Student: You say that a long tube whose wall scatters a fraction f of the hits diffusely conducts (2 − f)/f times as well as a fully diffuse one. I would have said 1/f. Halve the diffuse hits and a molecule flies twice as far before it forgets its direction.

Lecturer: Let a model with one wall site and two directions, forward and backward, decide. A molecule arrives moving forward. With probability 1 − f the hit is specular and it keeps its axial direction. With probability f the hit is diffuse and it leaves forward or backward with equal chance. What is the probability of reversal?

Student: f/2, since half of the diffuse hits send it onward anyway. So the transmission probability is T₁ = 1 − f/2. But then the ratio to the diffuse case, where T₁ = 1/2, is 2 − f. That is neither your factor nor mine.

Lecturer: Conductance is the conductance of the open entrance times T, so 1/T is a resistance in units of the entrance resistance. Even a line without wall sites has 1/T = 1. Subtract that 1 to get the part due to the wall:

1/T₁ − 1 = (f/2)/(1 − f/2) = f/(2 − f).

For f = 1 this is 1. The wall resistance is therefore multiplied by f/(2 − f), and the wall conductance by (2 − f)/f. One site shows the factor exactly.

Student: You removed the entrance by hand. A real line has many hits, and molecules bounce back and forth between them.

Lecturer: Then put N sites in a row. Let Rⱼ and Lⱼ be the steady forward and backward fluxes just after site j, with R₀ = 1 entering and nothing coming back from the far end, L_N = 0. With r = f/2, the forward flux after site j is

Rⱼ = (1 − r)Rⱼ₋₁ + rLⱼ.

Molecules are conserved, so the net flux Rⱼ − Lⱼ has the same value at every j. At the far end it equals T. Insert Lⱼ = Rⱼ − T:

(1 − r)(Rⱼ₋₁ − Rⱼ) = rT, so Rⱼ₋₁ − Rⱼ = T f/(2 − f).

Student: Every site takes the same drop. Adding N of them gives 1 − T = N T f/(2 − f), because R_N = T. Hence

T = (2 − f)/(2 − f + Nf), and 1/T − 1 = N f/(2 − f).

Lecturer: All the back-and-forth bouncing is in that result. The wall resistance carries the factor f/(2 − f) at every N. The ratio of the full transmissions is

T(f)/T(1) = (N + 1)(2 − f)/(2 − f + Nf),

and it tends to (2 − f)/f as N grows at fixed f > 0.

Student: Numbers, please.

Lecturer: Take an assumed f = 0.5 for comparison. The long-line factor is 3.

N = 1: T = 0.750, diffuse T = 0.500, ratio 1.50.
N = 2: T = 0.600, diffuse T = 0.333, ratio 1.80.
N = 100: T = 0.0291, diffuse T = 0.00990, ratio 2.94.

Student: So the last line still falls short. How long is "sufficiently long"?

Lecturer: Divide the ratio by (2 − f)/f and subtract the result from 1. The relative shortfall is

2(1 − f)/(2 − f + Nf).

For the last line it is 1.9 percent. The shortfall is small when Nf is much larger than 2(1 − f). At f = 0 the model gives T = 1 for every N, so the limit of a long line has to be taken at fixed f > 0.

At the same N, a line with smaller f falls further short of its long-line factor than one with larger f. The plot shows the ratio T(f)/T(1) divided by (2 − f)/f against N, with f held at assumed values of 0.5, 0.1 and 0.01. Each curve rises towards 1, but the smaller f is, the more sites it needs to get close.

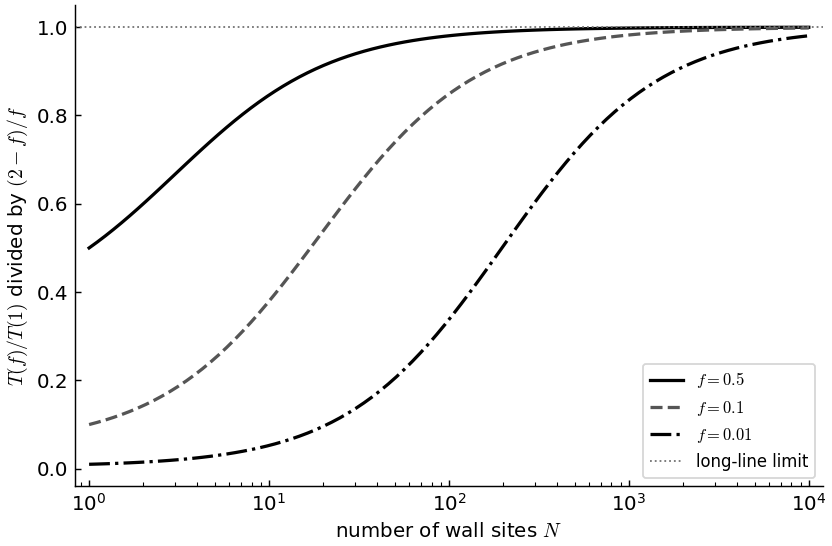

Student: Your molecules all advance by one site per flight. In a round tube some fly almost along the axis and others straight across. Why should the factor survive?

Lecturer: Because of the circular bore. Assume that f does not depend on speed, angle or earlier hits, that the wall has one temperature, and that molecules do not collide with one another. A specular hit keeps the speed, the axial velocity and the angle to the wall normal. The next chord therefore has the same axial advance z and the same flight time t as the last. Call the flights from one diffuse hit to the next a run. A run of K flights advances by Kz and lasts Kt.

Student: And K is independent of z and t, with probability f(1 − f)ᵏ⁻¹ for K = k. That gives ⟨K⟩ = 1/f and ⟨K²⟩ = (2 − f)/f².

Lecturer: Successive runs are independent and ⟨z⟩ = 0 by symmetry. The axial diffusion coefficient is the mean square advance of a run divided by twice its mean duration:

D = ⟨K²⟩⟨z²⟩/(2⟨K⟩⟨t⟩) = [(2 − f)/f] ⟨z²⟩/(2⟨t⟩).

The spread of chords sits in ⟨z²⟩ and ⟨t⟩, which do not contain f. Your 1/f is ⟨K⟩, but diffusion needs ⟨K²⟩/⟨K⟩.

Student: Then the diffuse value must come out of the same formula.

Lecturer: It does. Let the bore have diameter d, let θ be the angle between the flight and the axis, and let ψ be the angle between its transverse part and the inward normal. The chord length is d cos ψ/sin θ, and z is that length times cos θ. The cosine law gives the weight sin²θ cos ψ dθ dψ/π, with θ from 0 to π and ψ from −π/2 to π/2. Integration yields

⟨z²⟩ = 2d²/3, and a mean chord of d.

Molecules leaving the wall have the flux-weighted Maxwell distribution, for which ⟨1/v⟩ = 1/v̄ with v̄ = √(8kT_w/(πm)). Here T_w is the wall temperature and m the molecular mass. Thus ⟨t⟩ = d/v̄, and D = d v̄/3 at f = 1.

For a length L, with the end resistances dropped in the long-tube limit, the conductance is C = D(πd²/4)/L:

C = [(2 − f)/f] · πd³v̄/(12L).

Student: Now my rough steel foreline with N₂. Is it even free of collisions between molecules?

Lecturer: Treat it as a model line: a circular bore whose roughness enters through an assumed f = 1. Take T_w = 293 K, d = 40 mm, L = 2 m and a pressure p = 0.01 Pa. With an assumed hard-sphere diameter σ = 0.4 nm, the mean free path kT_w/(√2 πσ²p) is 0.569 m. The mean chord d is less than a tenth of that, so we use the collision-free model.

Student: The mass is 28 amu, so v̄ = 471 m/s. The factor is (2 − 1)/1 = 1, and C = 0.00394 m³/s.

Lecturer: With the comparison value f = 0.5 the same bore would give 0.0118 m³/s in the long-tube limit, which is 3 times as much. The one-site wall conductance has this same ratio.

Student: So with f = 1 the factor changes nothing, and every hit still has an even chance of sending the molecule onward.

Lecturer: Yes, and that even chance is the source of the 2 − f. Reversal has probability f/2, onward motion 1 − f/2, and the quotient of onward motion to reversal is (2 − f)/f.